## Question: Where does the magnetic miscibility gap of fcc Co–V begin?

I am modelling the fcc solution Co$_{1-x}$V$_x$ with a CALPHAD-type Gibbs energy per mole of atoms,

$$G=G_{\rm lin}(x,T)+RT[x\ln x+(1-x)\ln(1-x)]+\Omega x(1-x)+G_{\rm mag},$$

where $G_{\rm lin}$ is linear in $x$. All parameters are assumed, so this is a model of the Co–V kind:

- Curie temperature $T_C=s(x_0-x)$ for $0<x<x_0$, with $x_0=$ 0.4 and $T_C(0)=sx_0=$ 1400 K
- constant $\beta=$ 1.3 (moment in Bohr magnetons)
- $\Omega=$ −20 kJ/mol

The magnetic heat capacity is the truncated Hillert–Jarl form, with $\tau=T/T_C$:

$$C_{\rm mag}=\begin{cases}2K_fR\left(\tau^3+\frac{\tau^9}{3}+\frac{\tau^{15}}{5}\right)&\tau<1\\[4pt]2K_pR\left(\tau^{-5}+\frac{\tau^{-15}}{3}+\frac{\tau^{-25}}{5}\right)&\tau>1\end{cases}$$

$K_f$ and $K_p$ are fixed by the total magnetic entropy $R\ln(\beta+1)$ and by the fraction $p=$ 0.28 (assumed) of the magnetic enthalpy that lies above $T_C$. $G_{\rm mag}$ and its entropy vanish as $T\to\infty$, and both are continuous at $T_C$.

At which point of the Curie line does the miscibility gap (the Nishizawa horn) have its tip?

## Answer

The tip lies at $x=$ 0.0567, $T=$ 1200 K. I begin with a tempting derivation that misses it.

### A wrong attempt

**This attempt is wrong, and so is its conclusion.**

1. With $T_C$ linear in $x$, the magnetic curvature is $\partial^2G_{\rm mag}/\partial x^2=-TC_{\rm mag}s^2/T_C^2$.
2. The bracket for $\tau<1$ is the start of a known series, so write it in closed form:
$$C_{\rm mag}=K_fR\ln\frac{1+\tau^3}{1-\tau^3}.$$
3. This diverges as $\tau\to1^-$, while the chemical curvature $RT/[x(1-x)]-2\Omega$ stays finite for $0<x<x_0$.
4. Hence the solution is unstable along the whole Curie line, and the horn starts at pure Co: $x=0$, $T=$ 1400 K.

### The symptom

The conclusion does not depend on $\Omega$ or on $\beta>0$: no finite chemical curvature, however large, could stabilise any point of the line.

The Gibbs energy in the question contradicts this. Integrating its heat capacity gives, for $\tau\le1$,

$$G_{\rm mag}=RT\ln(\beta+1)-\eta RT_C-K_fRT\left(\frac{\tau^3}{6}+\frac{\tau^9}{135}+\frac{\tau^{15}}{600}\right),$$

where $\eta RT_C$ is the total magnetic enthalpy. Take $x=$ 0.02, where $T_C=$ 1330 K. Differentiating $G$ twice with respect to $x$ and letting $T\to T_C^-$ gives 399 kJ/mol. This is positive, whereas the attempt predicts $-\infty$.

### The faulty line

Line 2 is at fault. The logarithm is Inden's form,

$$\ln\frac{1+\tau^3}{1-\tau^3}=2\left(\tau^3+\frac{\tau^9}{3}+\frac{\tau^{15}}{5}+\frac{\tau^{21}}{7}+\dots\right),$$

and the model stops after three terms. The omitted tail carries the divergence, because a finite sum of powers is finite at $\tau=1$. Line 1 is sound.

### The mended derivation

**Magnetic curvature.** For constant $\beta$, $G_{\rm mag}$ is $T$ times a function of $T/T_C$, hence homogeneous of degree one in $(T,T_C)$. Its first derivatives are homogeneous of degree zero, and Euler's theorem gives, with subscripts for derivatives,

$$TG_{TT}+T_CG_{TT_C}=0,\qquad TG_{TT_C}+T_CG_{T_CT_C}=0.$$

Eliminating the mixed derivative and using $G_{TT}=-C_{\rm mag}/T$,

$$G_{T_CT_C}=\frac{T^2}{T_C^2}G_{TT}=-\frac{TC_{\rm mag}}{T_C^2}.$$

Since $T_C$ is linear in $x$ with slope $-s$, the chain rule multiplies this by $s^2$.

**Heat capacity at the Curie line.** Integrating $C_{\rm mag}/T$ and $C_{\rm mag}$ over both branches turns the two conditions on $K_f$ and $K_p$ into

$$2K_f\left(\tfrac13+\tfrac1{27}+\tfrac1{75}\right)+2K_p\left(\tfrac15+\tfrac1{45}+\tfrac1{125}\right)=\ln(\beta+1),$$

$$\frac{K_p}{K_f}=\frac{p}{1-p}\;\frac{\frac14+\frac1{30}+\frac1{80}}{\frac14+\frac1{42}+\frac1{120}}.$$

They give $K_f=$ 0.872 and $K_p=$ 0.356. The limits at $T_C$ are

$$C_-=2K_fR\left(1+\tfrac13+\tfrac15\right),\qquad C_+=2K_pR\left(1+\tfrac13+\tfrac15\right),$$

so $C_-/R=$ 2.67 and $C_+/R=$ 1.09.

**Stability limit.** Just below $T_C$, the total curvature multiplied by $T_C$ is

$$F(x)=\frac{RT_C^2}{x(1-x)}-2\Omega T_C-C_-s^2.$$

The solution is unstable there when $F<0$, that is, when

$$\frac{C_-s^2}{T_C}>\frac{RT_C}{x(1-x)}-2\Omega.$$

Because $x_0<1/2$ and $\Omega<0$, the first two terms of $F$ both fall as $x$ rises. $F$ runs from $+\infty$ at $x\to0$ to $-C_-s^2$ at $x\to x_0$, so it has one zero $x_t$. Solving $F(x_t)=0$ numerically gives

**$x_t=$ 0.0567, $T_t=T_C(x_t)=$ 1200 K.**

The plot below shows the two sides of the stability condition just below $T_C$, followed along the Curie line with $\Omega=$ −20 kJ/mol, $\beta=$ 1.3, $p=$ 0.28, $x_0=$ 0.4 and $T_C(0)=$ 1400 K. The chemical term falls and the magnetic term rises with $x$. They cross at $x_t$, and to the right of it the magnetic term is the larger, so the solution is unstable there.

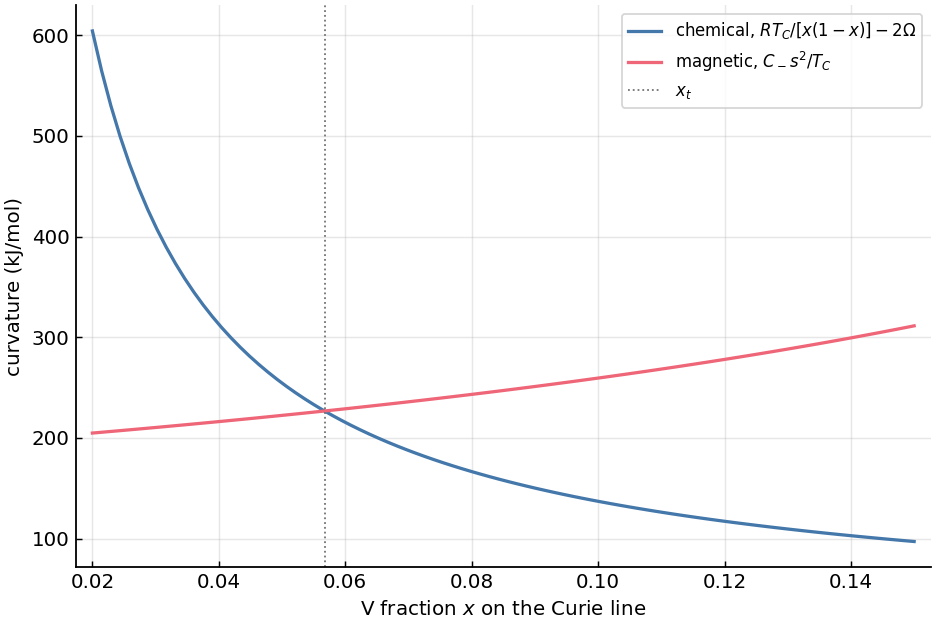

**Why this is the tip of the gap.** Below $T_t$, the Curie line lies at $x>x_t$, where $F<0$. $G$ is then not convex, and a miscibility gap exists. It remains to show that $G$ is convex on $0<x<x_0$ for every $T>T_t$. Consider

$$T\,\frac{\partial^2G}{\partial x^2}=\frac{RT^2}{x(1-x)}-2\Omega T-s^2\tau^2C_{\rm mag}.$$

- *Ferromagnetic side.* At fixed $T$, this falls as $x$ rises towards the Curie line, where it tends to $F$. For $T>T_t$ that value is positive.
- *Paramagnetic side, $x\le x_t$.* At fixed $x$, the expression grows with $T$, because $\tau^2C_{\rm mag}$ falls for $\tau>1$. It starts at $T_C$ from $F+s^2(C_--C_+)$, which is positive since $K_p<K_f$.
- *Paramagnetic side, $x>x_t$.* The expression again grows with $T$, so positivity at $T_t$ suffices. There $\tau^2C_{\rm mag}\le C_+\tau^{-3}$ and $-2\Omega T>0$, so it is enough that
$$\left(\frac{T_t}{s}\right)^5>\frac{C_+}{R}\,x(x_0-x)^3.$$
The right side peaks at $x=x_0/4$ with the value 0.00294, and the left side is 0.00477.

$G$ and its first derivative are continuous across the Curie line, so positive curvature on both sides makes $G$ convex. The gap therefore closes at $T_t$.

### Size of the error

The attempt puts the tip at $x=0$ and 1400 K, which is too high by 199 K. It declares the stretch $0<x<x_t$ unstable, which is 14.2 % of the Curie line measured in composition, although the model is stable there.

At $x=$ 0.02, with the same $K_f$, the logarithmic form makes the ferromagnetic solution unstable within 0.10 K below $T_C$. 